\section*{Zeeman-degenerate F\"orster channels and F\"orster-zero states}

Two distinguishable atoms $a$ and $b$ rest a distance $R$ apart on the $z$ axis. Each has one active electron, in a level of orbital and total angular momenta $l$ and $j$ with $2j+1$ degenerate Zeeman states $m$. We assume no external field, no nuclear spin, no decay and no overlap of the electron clouds, and we take the unretarded dipole--dipole term as the whole interaction. One \emph{channel} is kept: an initial pair of levels with $N_{\rm in}$ states, and an intermediate pair with $N_{\rm mid}$ states, in which the $l$ of each atom differs by one from its initial value. Energies are counted from the initial pair, and the defect is $\delta=E_{\rm mid}-E_{\rm in}$.

Under these premises, and for $\delta\neq0$, the initial pair states are shifted by
\begin{equation}\label{eq:shift}
\Delta=\frac{\delta}{2}-\operatorname{sgn}(\delta)\sqrt{\frac{\delta^2}{4}+\frac{D\,C_3^2}{R^6}} .
\end{equation}
Here $C_3$ is a radial coupling constant, and $D$ runs over the eigenvalues of $M^\dagger M$, where $M$ is the angular dipole--dipole matrix at fixed total projection. If the intermediate space has fewer states than the initial one, at least the difference in number have $D=0$ and are unshifted.

\subsection*{Beside $C_3$ and $M$: which factor goes where}

\textbf{Problem 1.} Split the interaction into a radial number and an angular matrix, and show that the total projection $\mu=m_a+m_b$ is conserved.

\textbf{Solution.} Write the position of each electron relative to its own core as $r\,\mathbf n$, with $\mathbf n$ a unit vector. Then
\begin{equation}
V=\frac{e^2r_ar_b}{4\pi\varepsilon_0R^3}\sum_{\alpha=x,y,z}t_\alpha n^a_\alpha n^b_\alpha ,\qquad (t_x,t_y,t_z)=(1,1,-2).
\end{equation}
The Zeeman states of a level share one reduced radial function $u(r)$, taken real and normalised. Each atom therefore contributes a single integral $\rho=\int_0^\infty u_{\rm mid}\,r\,u_{\rm in}\,dr$, which we assume to be nonzero. Define
\begin{equation}\label{eq:C3}
C_3=\frac{e^2\rho_a\rho_b}{4\pi\varepsilon_0},\qquad U=\frac{C_3}{R^3}.
\end{equation}
All angular factors go into $M$, the matrix of the sum over $\alpha$, with initial states as columns and intermediate states as rows. Multiplying $M$ by a real factor and dividing $C_3$ by it leaves $DC_3^2$ unchanged, so the values of $D$ below belong to the convention \eqref{eq:C3}.

With $n_0=n_z$ and $n_{\pm1}=\mp(n_x\pm in_y)/\sqrt2$, the angular operator is
\begin{equation}\label{eq:M}
\sum_\alpha t_\alpha n^a_\alpha n^b_\alpha=-\left(2n^a_0n^b_0+n^a_{+1}n^b_{-1}+n^a_{-1}n^b_{+1}\right).
\end{equation}
The component $n_q$ changes $m$ by $q$, and the two changes cancel in every term. Hence $M$ splits into blocks of fixed $\mu$. Since $\mathbf n$ has odd parity, $V$ has no elements within either pair of levels, and
\begin{equation}\label{eq:H}
H=\begin{pmatrix}0&UM^\dagger\\ UM&\delta\,\mathbf 1\end{pmatrix}.
\end{equation}
This form holds for the whole channel and for each $\mu$ separately.

\subsection*{Beside $D$: why the product $M^\dagger M$ appears}

\textbf{Problem 2.} Reduce \eqref{eq:H} to blocks of size at most two, allowing $M$ to be rectangular.

\textbf{Solution.} The matrix $M^\dagger M$ is square and Hermitian on the initial space. Choose orthonormal eigenvectors $\varphi_k$ with eigenvalues $D_k$. These are non-negative, because
\begin{equation}\label{eq:norm}
D_k=\langle\varphi_k|M^\dagger M|\varphi_k\rangle=\|M\varphi_k\|^2 .
\end{equation}
For each $D_k>0$ define a partner in the intermediate space:
\begin{equation}\label{eq:partner}
\chi_k=\frac{M\varphi_k}{\sqrt{D_k}},\qquad M^\dagger\chi_k=\sqrt{D_k}\,\varphi_k .
\end{equation}
The partners are orthonormal, since their overlaps are $\langle\varphi_k|M^\dagger M|\varphi_{k'}\rangle/\sqrt{D_kD_{k'}}$. The diagonal blocks of $H$ are multiples of the unit matrix, which is the step that uses the Zeeman degeneracy. Thus $H$ maps the plane of $\varphi_k$ and $\chi_k$ into itself, acting there as
\begin{equation}\label{eq:block}
H_k=\begin{pmatrix}0&\sqrt{D_k}\,U\\ \sqrt{D_k}\,U&\delta\end{pmatrix}.
\end{equation}

Two kinds of vector remain. If $D_k=0$, then \eqref{eq:norm} gives $M\varphi_k=0$, so $H\varphi_k=0$. An intermediate vector orthogonal to all the partners is orthogonal to the range of $M$; it is annihilated by $M^\dagger$ and has energy $\delta$. Together with the planes, these vectors span the whole space. Because $M$ is purely angular, $\varphi_k$, $\chi_k$ and $D_k$ are independent of $R$, of $\delta$ and of the radial integrals.

\subsection*{Beside $\operatorname{sgn}(\delta)$: which root is the shift}

\textbf{Problem 3.} Derive \eqref{eq:shift} and its limits. Find also the probability that an initial state passes into the intermediate space within a time $t$.

\textbf{Solution.} The eigenvalues $E$ of \eqref{eq:block} obey
\begin{equation}\label{eq:quad}
E(E-\delta)=DU^2,\qquad E=\frac{\delta\pm\Omega}{2},\qquad \Omega=\sqrt{\delta^2+4DU^2}.
\end{equation}
As $R\to\infty$, $\Omega$ tends to $|\delta|$. The root that joins the initial level at $E=0$ therefore has the lower sign for $\delta>0$ and the upper sign for $\delta<0$. This is \eqref{eq:shift}, and the other root is $\delta-\Delta$. For $D>0$ an equivalent form is
\begin{equation}\label{eq:RD}
\Delta=\frac{\delta}{2}\left[1-\sqrt{1+\left(\frac{R_D}{R}\right)^6}\,\right],\qquad R_D=\left(\frac{4DC_3^2}{\delta^2}\right)^{1/6}.
\end{equation}
Each positive eigenvalue thus has its own crossover radius. Expansion of the root on either side gives
\begin{equation}\label{eq:limits}
\Delta\simeq-\frac{DC_3^2}{\delta R^6}\quad(R\gg R_D),\qquad
\Delta\simeq\frac{\delta}{2}-\operatorname{sgn}(\delta)\frac{\sqrt D\,|C_3|}{R^3}\quad(R\ll R_D).
\end{equation}
At $\delta=0$ both roots join the initial level, and \eqref{eq:shift} is replaced by the two energies $\pm\sqrt D\,U$, with states $(\varphi\pm\chi)/\sqrt2$.

For the time dependence, note that $(H_k-\delta/2)^2$ is $\Omega_k^2/4$ times the unit matrix. The off-diagonal element of $\exp(-iH_kt/\hbar)$ then has modulus $|2\sqrt{D_k}\,U\sin(\Omega_kt/2\hbar)|/\Omega_k$. Let a normalised initial state $\psi$ have weights $w_k=|\langle\varphi_k|\psi\rangle|^2$. The partners are orthogonal, so the probabilities add:
\begin{equation}\label{eq:P}
P(t)=\sum_{D_k>0}w_k\,\frac{4D_kU^2}{\Omega_k^2}\,\sin^2\frac{\Omega_kt}{2\hbar}\;\le\;1-w_Z .
\end{equation}
Here $w_Z$ is the total weight of $\psi$ on the vectors with $D=0$.

\subsection*{Beside ``unshifted'': counting the zeros}

\textbf{Problem 4.} Call an initial state with $M\varphi=0$ a \emph{F\"orster zero}. Bound the number $Z(\mu)$ of independent zeros at projection $\mu$ without computing a matrix element.

\textbf{Solution.} The block of $M$ has $N_{\rm in}(\mu)$ columns and $N_{\rm mid}(\mu)$ rows, and its rank cannot exceed either number. By \eqref{eq:norm}, $M$ and $M^\dagger M$ have the same kernel. The rank--nullity theorem gives
\begin{equation}\label{eq:count}
Z(\mu)=N_{\rm in}(\mu)-\operatorname{rank}M\;\ge\;\max\{0,\;N_{\rm in}(\mu)-N_{\rm mid}(\mu)\}.
\end{equation}
Summing over $\mu$ yields at least $N_{\rm in}-N_{\rm mid}$ zeros in the channel.

The dimensions follow from coupling $j_a$ and $j_b$ to a total $J$. Each $J$ from $|j_a-j_b|$ to $j_a+j_b$ supplies one state of projection $\mu$, provided $J\ge|\mu|$. Thus
\begin{equation}\label{eq:dim}
N(\mu)=j_a+j_b+1-\max\{|\mu|,\,|j_a-j_b|\}
\end{equation}
for $|\mu|\le j_a+j_b$, and $N(\mu)=0$ otherwise.

A zero satisfies $H\varphi=0$ at every $R$ and every $\delta$, including $\delta=0$. Conversely, for $D>0$ and finite $R$, the value $E=0$ does not solve \eqref{eq:quad}. The unshifted initial states of the channel are therefore the same as its F\"orster zeros.

\subsection*{Beside ``at least'': a zero that counting misses}

\textbf{Problem 5.} Find all $D$ for the four channels $s_{1/2}s_{1/2}\to p_{j_a}p_{j_b}$, with $j_a$ and $j_b$ equal to $1/2$ or $3/2$.

\textbf{Solution.} For Cartesian $p$ orbitals, with $\mathbf L$ in units of $\hbar$,
\begin{equation}\label{eq:cart}
n_\alpha|s\rangle=\frac{|p_\alpha\rangle}{\sqrt3},\qquad \langle p_\alpha|L_\gamma|p_\beta\rangle=-i\epsilon_{\alpha\beta\gamma}.
\end{equation}
Let $\boldsymbol\sigma$ be the Pauli matrices of the electron spin. The operator $\mathbf L\cdot\boldsymbol\sigma$ equals $-2$ on $p_{1/2}$ and $1$ on $p_{3/2}$. The projector on $p_j$ is therefore $\Pi_j=(g-\eta\,\mathbf L\cdot\boldsymbol\sigma)/3$, with $(g,\eta)=(1,1)$ for $j=1/2$ and $(2,-1)$ for $j=3/2$. Going from $s$ to $p_j$ and back leaves the spin operator
\begin{equation}
A_{\alpha\beta}=\langle s|n_\alpha\Pi_jn_\beta|s\rangle=\frac19\Big(g\,\delta_{\alpha\beta}+i\eta\sum_\gamma\epsilon_{\alpha\beta\gamma}\sigma_\gamma\Big),
\end{equation}
where $\delta_{\alpha\beta}$ is the Kronecker symbol.

Now $M^\dagger M=\sum_{\alpha\beta}t_\alpha t_\beta A^a_{\alpha\beta}A^b_{\alpha\beta}$. Products of a Kronecker symbol with an $\epsilon$ vanish. The spin-free term contains $\sum_\alpha t_\alpha^2=6$. The term in $\sigma^a_z\sigma^b_z$ carries $-2t_xt_y$, and the other two follow cyclically:
\begin{equation}\label{eq:MM}
M^\dagger M=\frac1{81}\Big[6g_ag_b+\eta_a\eta_b\big(4\sigma^a_x\sigma^b_x+4\sigma^a_y\sigma^b_y-2\sigma^a_z\sigma^b_z\big)\Big].
\end{equation}
The eigenvectors are the triplet states $T_+=|{\uparrow\uparrow}\rangle$, $T_-=|{\downarrow\downarrow}\rangle$, $T_0=(|{\uparrow\downarrow}\rangle+|{\downarrow\uparrow}\rangle)/\sqrt2$ and the singlet $S=(|{\uparrow\downarrow}\rangle-|{\downarrow\uparrow}\rangle)/\sqrt2$. The round bracket in \eqref{eq:MM} equals $-2$ on $T_\pm$, $10$ on $T_0$ and $-6$ on $S$. The values of $81D$ are:
\begin{center}
\begin{tabular}{lccc}
intermediate pair & $T_\pm$ ($\mu=\pm1$) & $T_0$ ($\mu=0$) & $S$ ($\mu=0$)\\ \hline
$p_{1/2}\,p_{1/2}$ & 4 & 16 & 0\\
$p_{1/2}\,p_{3/2}$ & 14 & 2 & 18\\
$p_{3/2}\,p_{1/2}$ & 14 & 2 & 18\\
$p_{3/2}\,p_{3/2}$ & 22 & 34 & 18
\end{tabular}
\end{center}

In the first row both spaces have two states at $\mu=0$, so \eqref{eq:count} forces no zero, yet the singlet is one. The inequality can thus be strict. The state $|{\uparrow\downarrow}\rangle$ has half its weight in the singlet, so by \eqref{eq:P} its transfer probability in this channel cannot exceed $1/2$. A zero belongs to a particular channel: the same singlet has $D=2/9$ in each of the other three.

\subsection*{Beside ``fewer states'': the channel run backwards}

\textbf{Problem 6.} Take $p_{3/2}p_{3/2}$ as the initial pair and $s_{1/2}s_{1/2}$ as the intermediate pair. Find all $D$, and construct the zeros with $\mu=0$.

\textbf{Solution.} Let $K$ be the matrix $M$ of the last row of the table in Problem 5. The reversed channel has $M=K^\dagger$, so its $D$ are the eigenvalues of $KK^\dagger$. By \eqref{eq:partner}, the four partners $K\varphi_k/\sqrt{D_k}$ are eigenvectors with the same values as before: $22/81$ twice, $34/81$ and $18/81$. Their orthogonal complement is annihilated by $K^\dagger$, so the other 12 of the 16 states are zeros. With \eqref{eq:dim}, the count for each value of $\mu$ is:
\begin{center}
\begin{tabular}{lcccc}
$\mu$ & $0$ & $\pm1$ & $\pm2$ & $\pm3$\\ \hline
$N_{\rm in}(\mu)$ & 4 & 3 & 2 & 1\\
$N_{\rm mid}(\mu)$ & 2 & 1 & 0 & 0\\
$Z(\mu)$ & 2 & 2 & 2 & 1
\end{tabular}
\end{center}
Here \eqref{eq:count} is an equality in every block.

With Condon--Shortley phases and orbital--spin kets $|m_l;m_s\rangle$, the $p_{3/2}$ states with $m=\pm3/2$ are $|{\pm1};\pm\frac12\rangle$, and those with $m=\pm1/2$ are $\sqrt{2/3}\,|0;\pm\frac12\rangle+\sqrt{1/3}\,|{\pm1};\mp\frac12\rangle$. Also $n_q|s\rangle=|m_l=q\rangle/\sqrt3$. Acting on $|{\uparrow\downarrow}\rangle$, the three terms of \eqref{eq:M} reach $m_a=-m_b=1/2$, $3/2$ and $-1/2$ with amplitudes $-4/9$, $-1/3$ and $-1/9$. Reversing all projections gives the amplitudes from $|{\downarrow\uparrow}\rangle$. With columns ordered as $m_a=3/2,\,1/2,\,-1/2,\,-3/2$,
\begin{equation}
K^\dagger\big|_{\mu=0}=-\frac19\begin{pmatrix}3&4&1&0\\0&1&4&3\end{pmatrix}.
\end{equation}
Its kernel is spanned by the orthonormal vectors
\begin{equation}
\tfrac12\,(1,-1,1,-1),\qquad \tfrac{1}{2\sqrt{17}}\,(5,-3,-3,5).
\end{equation}
No column vanishes, so each of the four product states is coupled. These two zeros arise from cancelling amplitudes, whereas those with $|\mu|\ge2$ have no intermediate state to couple to.

\subsection*{Beside the formula as a whole: a Rb--Cs resonance}

\textbf{Problem 7.} Model a Rb--Cs pair by the premises above, with $a=\mathrm{Rb}$, $b=\mathrm{Cs}$ and the single channel
\begin{equation}
\mathrm{Rb}(s_{1/2})+\mathrm{Cs}(s_{1/2})\;\longleftrightarrow\;\mathrm{Rb}(p_{3/2})+\mathrm{Cs}(p_{3/2}).
\end{equation}
Assume radial integrals of 4000$\,a_0$ for Rb and 3500$\,a_0$ for Cs, where $a_0$ is the Bohr radius. Assume that the $pp$ pair lies above the $ss$ pair by $\delta_0$, with $\delta_0/h=$ 10 MHz. These are model parameters, and the results are the model's. Find the shifts at $R_1=$ 8 $\mu$m and $R_2=$ 20 $\mu$m, starting from either pair.

\textbf{Solution.} Equation \eqref{eq:C3} gives $C_3/h=$ 13.7 GHz\,$\mu$m$^3$, so $U/h$ is 26.7 MHz at $R_1$ and 1.71 MHz at $R_2$. Starting from $ss$, the defect is $+\delta_0$, and \eqref{eq:shift} and \eqref{eq:RD} give:
\begin{center}
\begin{tabular}{lcccc}
state & $81D$ & $R_D$ ($\mu$m) & $\Delta(R_1)/h$ (MHz) & $\Delta(R_2)/h$ (MHz)\\ \hline
$S$ & 18 & 10.9 & $-8.53$ & $-0.0643$\\
$T_\pm$ & 22 & 11.2 & $-9.77$ & $-0.0785$\\
$T_0$ & 34 & 12.1 & $-13.0$ & $-0.121$
\end{tabular}
\end{center}
All four states move down, and none is a zero. The distance $R_2$ lies outside all three crossover radii; there the $R^{-6}$ form in \eqref{eq:limits} gives $-0.122$ MHz for $T_0$. The distance $R_1$ lies inside all three; there that form gives $-29.8$ MHz, more than twice the tabulated shift.

The figure compares the full shifts \eqref{eq:shift} of the $ss$ states with the two power laws in \eqref{eq:limits}, $DC_3^2/(\delta_0R^6)$ and $\sqrt D\,C_3/R^3$, drawn for $T_0$, at fixed $C_3/h=$ 13.7 GHz\,$\mu$m$^3$ and $\delta_0/h=$ 10 MHz. Well outside its crossover radius of 12.1 $\mu$m the $T_0$ curve follows the $R^{-6}$ line; inside, it bends towards the $R^{-3}$ line and stays below both. The three curves draw together at short distance, where the shifts grow as $\sqrt D$ rather than as $D$.

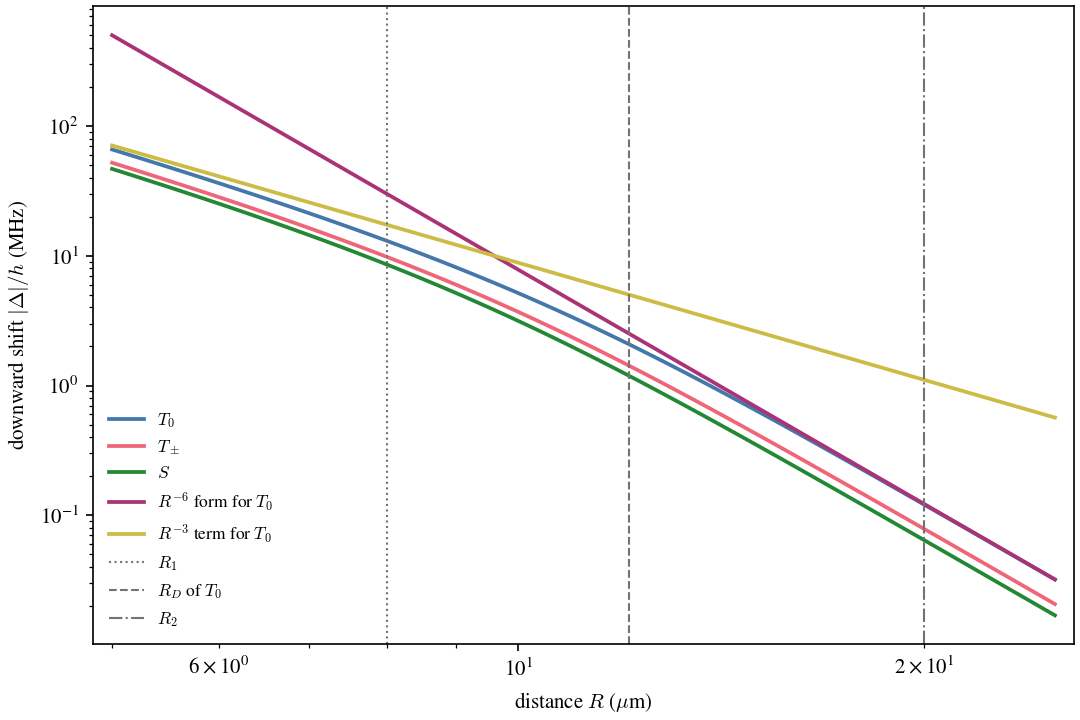

Starting from $pp$, the defect is $-\delta_0$ and the positive $D$ are unchanged. Since \eqref{eq:shift} is odd in $\delta$, four states move up by the tabulated magnitudes. The other twelve stay unshifted at every distance.

\subsection*{Beside the prepared state: how much of it is a zero}

\textbf{Problem 8.} In the same Rb--Cs model, prepare both atoms in $p_{3/2}$ with $m=3/2$ along the axis $(\sin\theta,0,\cos\theta)$. Find $w_Z(\theta)$ and its minimum. For $\theta=\pi/2$ and $R=R_1$, find the probability of transfer to $ss$ after 15 ns.

\textbf{Solution.} Each atom has its spin up along the tilted axis and, apart from a phase, the orbital $\sum_\alpha\xi_\alpha|p_\alpha\rangle$ with $\boldsymbol\xi=(\cos\theta,\,i,\,-\sin\theta)/\sqrt2$. Put $\kappa=\sin^2\theta$. The interaction leaves the spins untouched, so \eqref{eq:cart} gives for the pair state $\psi$
\begin{equation}
K^\dagger\psi=\frac13\sum_\alpha t_\alpha\xi_\alpha^2\;|{\uparrow\uparrow}\rangle_\theta=-\frac{\kappa}{2}\,|{\uparrow\uparrow}\rangle_\theta ,
\end{equation}
where the tilted spin state is
\begin{equation}
|{\uparrow\uparrow}\rangle_\theta=\cos^2\frac\theta2\;T_++\frac{\sin\theta}{\sqrt2}\;T_0+\sin^2\frac\theta2\;T_- .
\end{equation}
This spin state has weight $\kappa/2$ on $T_0$, weight $1-\kappa/2$ on $T_+$ and $T_-$ together, and none on $S$.

The coupled $pp$ states are $K\varphi_k/\sqrt{D_k}$, with $\varphi_k$ the singlet and triplet states. The weight of $\psi$ on each is $|\langle\varphi_k|K^\dagger\psi\rangle|^2/D_k$. Adding the two with $\mu=\pm1$ into $w_\pm$, we obtain
\begin{equation}
w_\pm=\frac{81}{22}\,\frac{\kappa^2}{4}\Big(1-\frac\kappa2\Big),\qquad w_{T_0}=\frac{81}{34}\,\frac{\kappa^3}{8},
\end{equation}
and the remainder is
\begin{equation}
w_Z=1-\frac{81}{88}\,\kappa^2\Big(1-\frac{3\kappa}{17}\Big).
\end{equation}
The derivative of $\kappa^2(1-3\kappa/17)$ is $\kappa(2-9\kappa/17)$, which is positive for $0<\kappa\le1$. Hence $w_Z$ falls from 1 at $\theta=0$, where $\psi$ is the zero with $\mu=3$, through 0.790 at $\theta=\pi/4$ to its minimum of 0.242 at $\theta=\pi/2$.

At $\theta=\pi/2$ the coupled weights are $w_\pm=$ 0.460 and $w_{T_0}=$ 0.298. At $R_1$ they oscillate with frequencies $\Omega/h$ of 29.5 MHz and 36.0 MHz, and \eqref{eq:P} gives $P=$ 0.665 after 15 ns. For every angle, distance, defect and time, the F\"orster zeros hold the transfer probability of this prepared Rb--Cs state at or below $1-w_Z(\pi/2)=$ 0.758.